\section*{Bare velocity from linewidths: remove the impurity offset first}

\subsection*{Setup}

Let $\omega$ be the electron energy measured from the Fermi level, and let $\Sigma=\Sigma'+i\Sigma''$ be the retarded self-energy, with $\Gamma(\omega)=-\Sigma''(\omega)\ge 0$. Four premises are used: $\Sigma$ does not depend on momentum near the Fermi momentum, $\Gamma$ is even in $\omega$ (particle-hole symmetry), $\Gamma$ tends to a constant at large $|\omega|$, and the bare band is linear, $\varepsilon=u_b k$, with $u_b=\hbar v_b$ and $k$ counted from the Fermi momentum. The constant $\Sigma'(\infty)$ is absorbed in the chemical potential.

At fixed $\omega$ the spectral function is a Lorentzian in $k$. This momentum distribution curve (MDC) has its peak at $k_m$ and a half width at half maximum $w$:
\begin{equation}
k_m(\omega)=\frac{\omega-\Sigma'(\omega)}{u_b},\qquad w(\omega)=\frac{\Gamma(\omega)}{u_b}.
\label{mdc}
\end{equation}
With $\lambda=-d\Sigma'/d\omega$ at $\omega=0$, the measured slope $u_r=(dk_m/d\omega)^{-1}$ at the Fermi level obeys $u_b=(1+\lambda)u_r$.

The system is a model of K-doped graphene at zero temperature. The potassium ions give a constant width $w_0$, and a phonon of energy $\Omega$ adds a step $w_1$ for $|\omega|>\Omega$. All values are assumed: $\Omega=170$~meV, $w_0=0.004$~\AA$^{-1}$, $w_1=0.01$~\AA$^{-1}$ and $u_r=5$~eV\,\AA. The data points start at an assumed $\delta=30$~meV from the Fermi level.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. Look for the faulty line as you read.}

Causality gives the Kramers--Kronig relation, which evenness folds onto positive energies:
\begin{equation}
\Sigma'(\omega)=-\frac{1}{\pi}\,P\!\int_{-\infty}^{\infty}\frac{\Gamma(x)}{x-\omega}\,dx
=-\frac{2\omega}{\pi}\,P\!\int_0^\infty\frac{\Gamma(x)}{x^2-\omega^2}\,dx .
\label{kk}
\end{equation}
Divide by $-\omega$, set $\omega=0$ under the integral, and start at the first data point:
\begin{equation}
\lambda=\frac{2}{\pi}\int_\delta^\infty\frac{\Gamma(x)}{x^2}\,dx
=\frac{2u_b}{\pi}\left(\frac{w_0}{\delta}+\frac{w_1}{\Omega}\right)\qquad\text{(wrong)}.
\label{bad}
\end{equation}
Write this as $\lambda=u_bJ$. Combined with $u_b=(1+\lambda)u_r$ it gives
\begin{equation}
u_b=\frac{u_r}{1-u_rJ}.
\label{solve}
\end{equation}
The attempt ends with $u_b=12.9$~eV\,\AA\ and $\lambda=1.58$.

\subsection*{The symptom}

\paragraph{Predict.} Add a data point at $\delta/2$. The self-energy has not changed. What does (\ref{bad}) do?

\paragraph{Answer.} The offset term doubles. With $\delta/2=15.0$~meV, $u_rJ=1.04$ exceeds 1, and (\ref{solve}) returns a negative bare velocity, $u_b=-139$~eV\,\AA. As $\delta\to0$ the integral for $J$ diverges as $1/\delta$. A property of the electrons cannot depend on where the data points begin.

\subsection*{The faulty line}

The relation (\ref{kk}) is sound. The fault is the first equality in (\ref{bad}), which keeps the constant $\Gamma_0=\Gamma(0)$ while setting $\omega=0$ under a principal-value integral.

\paragraph{Predict.} For $\omega\neq0$, what does a constant $\Gamma_0$ contribute to $\Sigma'(\omega)$?

\paragraph{Answer.} Nothing. Split the integral at $\delta>\omega>0$:
\begin{equation}
P\!\int_0^\delta\!\frac{dx}{x^2-\omega^2}=\frac{1}{2\omega}\ln\frac{\delta-\omega}{\delta+\omega},\qquad
\int_\delta^\infty\!\frac{dx}{x^2-\omega^2}=\frac{1}{2\omega}\ln\frac{\delta+\omega}{\delta-\omega}.
\label{split}
\end{equation}
The sum is zero. As $\omega\to0$ the two parts tend to $-1/\delta$ and $+1/\delta$. The wrong attempt kept the second part and discarded the first.

\subsection*{The mended derivation}

Since a constant contributes zero, subtract $\Gamma_0$ before taking the limit:
\begin{equation}
\Sigma'(\omega)=-\frac{2\omega}{\pi}\,P\!\int_0^\infty\frac{\Gamma(x)-\Gamma_0}{x^2-\omega^2}\,dx .
\label{sub}
\end{equation}

\paragraph{Predict.} When may $\omega$ now be set to zero under the integral?

\paragraph{Answer.} It may when $\Gamma$ is smooth near zero. Being even, it then obeys $\Gamma(x)-\Gamma_0=x^2h(x)$ with $h$ smooth there, and
\begin{equation}
\frac{x^2h(x)}{x^2-\omega^2}=h(x)+\frac{\omega^2h(x)}{x^2-\omega^2}.
\end{equation}
The principal-value integral of the last term vanishes as $\omega\to0$, which leaves
\begin{equation}
\lambda=\frac{2}{\pi}\int_0^\infty\frac{\Gamma(\omega)-\Gamma(0)}{\omega^2}\,d\omega .
\label{lambda}
\end{equation}
For the phonon step the numerator is zero below $\Omega$ and $\Gamma_1=u_bw_1$ above it, so
\begin{equation}
\Sigma'(\omega)=-\frac{\Gamma_1}{\pi}\ln\left|\frac{\Omega+\omega}{\Omega-\omega}\right|,\qquad
\lambda=\frac{2\Gamma_1}{\pi\Omega},\qquad
J=\frac{2w_1}{\pi\Omega}.
\label{step}
\end{equation}
The slope of this $\Sigma'$ at zero reproduces $\lambda$. The widths fix $J$, the dispersion fixes $u_r$, and (\ref{solve}) then fixes the bare velocity.

\subsection*{Size of the error}

\paragraph{Predict.} Does the slip make $u_b$ too large or too small while $u_rJ<1$?

\paragraph{Answer.} Too large: the offset raises $J$ and lowers the denominator of (\ref{solve}). From the two values of $J$,
\begin{equation}
\frac{1}{u_b^{\rm wrong}}-\frac{1}{u_b}=-\frac{2w_0}{\pi\delta}.
\label{err}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & offset kept (wrong) & offset removed\\
\hline
$u_b$ (eV\,\AA) & 12.9 & 6.15\\
$\lambda$ & 1.58 & 0.230
\end{tabular}
\end{center}

In this model the slip multiplies the bare velocity by 2.09 and $\lambda$ by 6.84. With the offset removed, a data point added at $\delta/2$ changes neither quantity, because both $\delta$ and $\delta/2$ lie below $\Omega$.

With the offset kept, $u_b$ climbs steeply as the first data point $\delta$ moves toward the Fermi level, whereas with the offset removed it stays at 6.15 eV\,\AA. The figure shows both results against $\delta$ for fixed $\Omega=170$~meV, $w_0=0.004$~\AA$^{-1}$, $w_1=0.01$~\AA$^{-1}$ and $u_r=5$~eV\,\AA. Starting the data farther out reduces the error, but the wrong curve remains above the correct one throughout the plotted range.

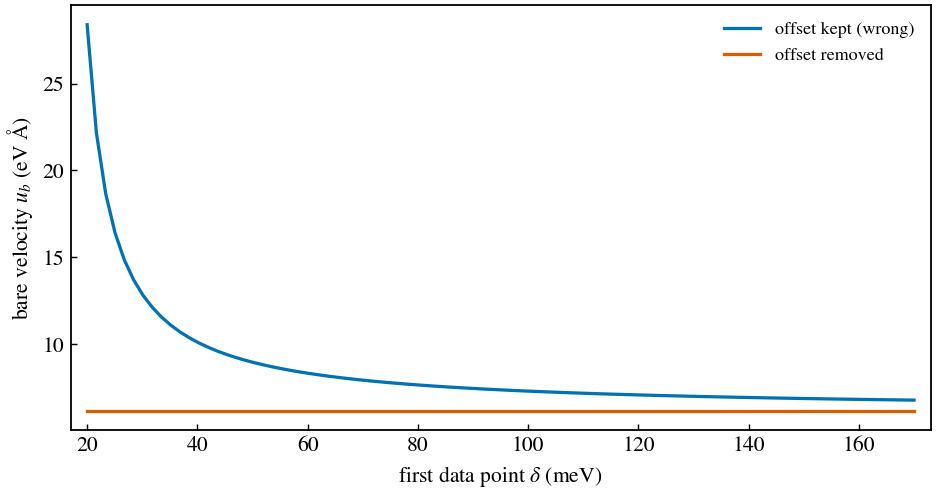

\subsection*{A divergence that subtraction does not cure}

\paragraph{Predict.} Replace the step by the marginal Fermi liquid form $\Gamma-\Gamma_0=\frac{\pi}{2}g|\omega|$ for $|\omega|<\omega_c$, with $g>0$. Is $\lambda$ finite?

\paragraph{Answer.} No. The integrand of (\ref{lambda}) goes as $1/\omega$, and integrating from $\epsilon$ to $\omega_c$ gives $g\ln(\omega_c/\epsilon)$. This form has a kink at zero, so the smoothness premise fails. Equation (\ref{sub}) still holds for $\omega\neq0$. If $\Gamma-\Gamma_0$ is zero above $\omega_c$, then for $|\omega|<\omega_c$
\begin{equation}
\Sigma'(\omega)=-\frac{g\omega}{2}\ln\frac{\omega_c^2-\omega^2}{\omega^2}
\;\to\; g\,\omega\ln\frac{|\omega|}{\omega_c}\qquad(|\omega|\ll\omega_c).
\label{mfl}
\end{equation}
With $1/Z=1-d\Sigma'/d\omega$ this gives $1/Z=1+g\ln(\omega_c/|\omega|)-g$.

If $\Gamma-\Gamma_0$ instead keeps its cutoff value $\frac{\pi}{2}g\omega_c$ above $\omega_c$, the tail adds $-g\omega$ to $\Sigma'$ at small $\omega$, and
\begin{equation}
\frac{1}{Z(\omega)}=1+g\ln\frac{\omega_c}{|\omega|}\qquad(|\omega|\ll\omega_c).
\label{z}
\end{equation}
The two cutoffs change the constant but not the coefficient of the logarithm. In both cases $Z\to0$ at the Fermi level. The impurity offset produces a spurious $1/\delta$ that subtraction removes; the linear width produces a logarithm that belongs to $\Sigma'$ itself.